## Appendix: Response of the collector current to a Gaussian base implant

**Premises.** The neutral base of an npn transistor extends from the emitter edge $x=0$ to the collector edge $x=W$. Boltzmann statistics and the Einstein relation hold, $n_i$ and $D_n$ are uniform, the hole quasi-Fermi level is flat, and the base has no recombination. The quasi-Fermi levels are split by $qV_{BE}$ at $x=0$ and by $qV_{BC}$ at $x=W$. The electron current density $J_C$ is counted positive when electrons flow from emitter to collector.

**Relation.** With $E_{Fp}$ constant and $pn=n_i^2\exp[(E_{Fn}-E_{Fp})/k_BT]$,

$$J_C=-\mu_n n\frac{dE_{Fn}}{dx}=-\frac{qD_n}{p}\frac{d(pn)}{dx}.$$

Since $J_C$ is constant, multiplying by $p$ and integrating gives the Moll-Ross relation

$$J_C=\frac{qD_nn_i^2}{G}\left[e^{qV_{BE}/k_BT}-e^{qV_{BC}/k_BT}\right],\qquad G=\int_0^W p\,dx.$$

At fixed voltages, temperature, $n_i$ and $D_n$, the profile enters through the Gummel number $G$ alone.

**Model base.** Boron in silicon is fully ionized and uncompensated, and $p=N_A$. A dose $\Phi$ with peak depth $R$, measured from the emitter edge, and straggle $\sigma$ gives

$$N_A=\frac{\Phi}{\sqrt{2\pi}\,\sigma}e^{-(x-R)^2/2\sigma^2},\qquad G=\frac{\Phi}{2}\left[\operatorname{erf}\frac{W-R}{\sqrt2\,\sigma}+\operatorname{erf}\frac{R}{\sqrt2\,\sigma}\right].$$

The conditions are $T=$ 300 K, $V_{BE}=$ 0.65 V, $V_{BC}=$ −1 V, $\Phi=$ 10¹³ cm$^{-2}$ and $W=$ 100 nm. Assumed parameters are $R=$ 40 nm, $\sigma=$ 30 nm, $n_i=$ 10¹⁰ cm$^{-3}$ and $D_n=$ 10 cm$^2$/s. They give $G=$ 8.86 × 10¹² cm$^{-2}$ and $J_C=$ 1.50 A/cm$^2$. The bound $n/N_A\le n_i^2e^{qV_{BE}/k_BT}/N_A(W)^2=$ 2.6 × 10⁻⁴ supports $p=N_A$ in this base.

**Question.** One feature is changed at a time, with the voltages and all other parameters fixed. How does $J_C$ respond?

1. The dose is multiplied by 1.2.
2. The profile is mirrored, $R\to W-R$.
3. The straggle grows to 40 nm at fixed dose.
4. The collector edge moves inward by 10 nm.
5. The emitter edge moves inward by 10 nm instead, with the implant left in place.

**Reasoning.**

1. $G$ is proportional to $\Phi$, so $J_C$ falls by the dose factor.
2. Zero hole current requires the field $\mathcal E=(k_BT/q)\,d\ln p/dx$. Its net effect changes from aiding electrons to retarding them. Yet $G$ is unchanged, and so is $J_C$: the lower $p(0)$ raises the injected density $n(0)$ by a factor 3.04, which offsets the retarding field.
3. For $0<R<W$, both error functions decrease as $\sigma$ grows. Boron leaves the base interval, $G$ falls and $J_C$ rises.
4. A strip of holes is removed from $G$, so $J_C$ rises.
5. $J_C$ rises more than in case 4, because every point of the emitter strip lies closer to the peak than any point of the collector strip.

The curve for the emitter edge climbs more steeply than the curve for the collector edge. Each shows the collector current, relative to that of the original base, against the inward shift of one edge, with the other edge, the voltages and the implant ($R=$ 40 nm from the original emitter edge, $\sigma=$ 30 nm) held fixed in a base initially 100 nm wide.

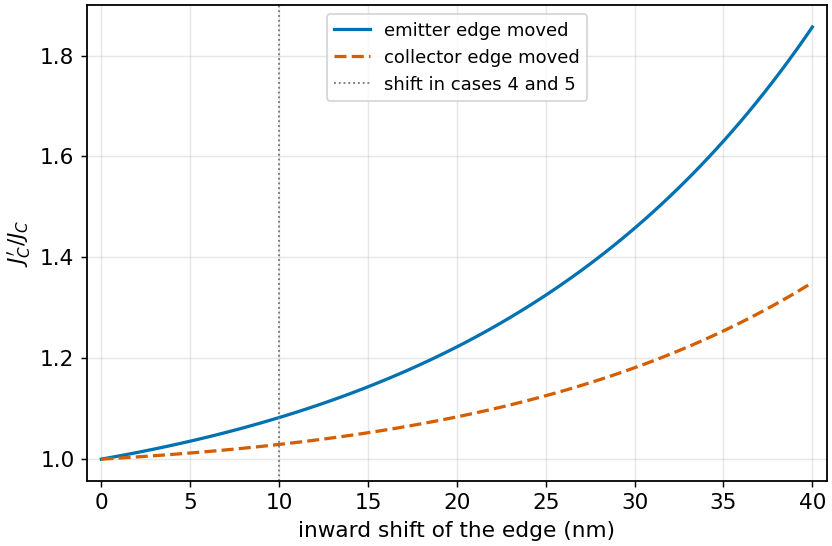

**Calculation.** With the bracket fixed, $J_C'/J_C=G/G'$, where primes mark the changed base.

| Change | $J_C'/J_C$ |
|---|---|
| 1. Higher dose | 0.833 |
| 2. Mirrored profile | 1.000 |
| 3. Larger straggle | 1.144 |
| 4. Collector edge inward | 1.029 |
| 5. Emitter edge inward | 1.082 |